QUESTION

A carbon marker in silicon starts as a delta layer of N immobile atoms per area at x = 0. Self-interstitials, uniform and constant in concentration C, make each immobile atom mobile at rate g. A mobile atom diffuses with diffusivity D and returns to a lattice site at rate r. In this model g is proportional to C, while D and r do not depend on C. The migration length is L = √(D/r) = 10 nm, the anneal lasts t = 60 s, and g = 0.02 s⁻¹ is an assumed value.

Predict how the standard deviation σ, the unmoved fraction f and the excess kurtosis K (fourth central moment divided by σ⁴, minus 3) respond when

(a) t is doubled;
(b) r is cut to a quarter;
(c) r and t are both cut to a quarter;
(d) C is doubled and t is halved.

Quantities not named stay fixed. Take r ≫ g and rt ≫ 1 throughout, so that the mobile population is neglected.

SOLUTION

1. The result used

Let S and M be the immobile and mobile concentrations:

∂S/∂t = −gS + rM
∂M/∂t = D ∂²M/∂x² − rM + gS

With the convention S̃(k) = ∫ S exp(−ikx) dx and ∂M/∂t set to zero, M̃ = gS̃/(r + Dk²). Inserting this in the first equation and integrating from S̃ = N gives, with m = gt,

S̃/N = exp[−m k²L²/(1 + k²L²)] = e⁻ᵐ Σₙ (mⁿ/n!) (1 + k²L²)⁻ⁿ, n = 0, 1, 2, …

The factor 1/(1 + k²L²) is the transform of exp(−|x|/L)/(2L), the displacement density of one migration event. The number of events per atom is therefore Poisson distributed with mean m. The term n = 0 is the remaining delta layer, so

f = e⁻ᵐ.

Expanding the logarithm,

ln(S̃/N) = −m k²L² + m k⁴L⁴ − …

and comparing with −κ₂k²/2 + κ₄k⁴/24 gives κ₂ = 2mL² and κ₄ = 24mL⁴. Hence

σ = L√(2m), K = κ₄/κ₂² = 6/m.

For m → 0 the moved part, normalised to one, tends to exp(−|x|/L)/(2L). For m → ∞ the profile in the variable x/σ tends to a Gaussian.

2. Prediction by reasoning

L sets the length of the events, m their number.

(a) More events of the same length: σ rises, f falls, and K falls towards the Gaussian value 0.
(b) Longer events, equal in number: the profile is stretched. σ rises; f and K stay.
(c) Fewer but longer events: the two effects on σ oppose each other. f and K rise.
(d) The doubled g and the halved t cancel in m, and L is unchanged: nothing changes.

3. Prediction by calculation

At the start m = 1.20.

(a) m doubles: σ grows by √2, f becomes f², K halves.
(b) L doubles: σ doubles.
(c) L doubles and m falls to a quarter: σ is unchanged, f becomes f^(1/4), K is multiplied by 4.
(d) All factors are 1.

Case | σ (nm) | f | K
start | 15.5 | 0.301 | 5.00
(a) | 21.9 | 0.0907 | 2.50
(b) | 31.0 | 0.301 | 5.00
(c) | 15.5 | 0.741 | 20.0
(d) | 15.5 | 0.301 | 5.00

The start and case (c) share the same σ but differ in f and K. The width alone therefore fixes the product gtL², and f or K is needed to separate gt from L.

The moved part of S/N, without the remaining delta layer, is plotted on the side x > 0 for the start (L = 10 nm, t = 60 s) and for case (c) (L = 20 nm, t = 15 s), both with g = 0.02 s⁻¹. Case (c) lies lower near the origin and higher in the far tail, although both profiles, with their delta layers included, have the same σ, marked by the vertical line.

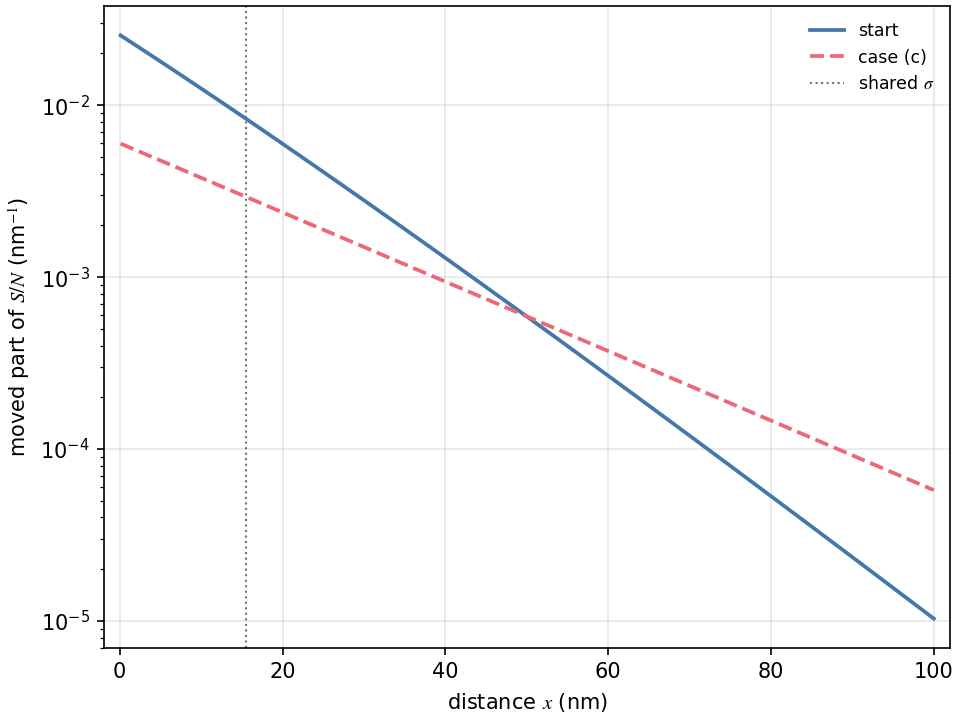

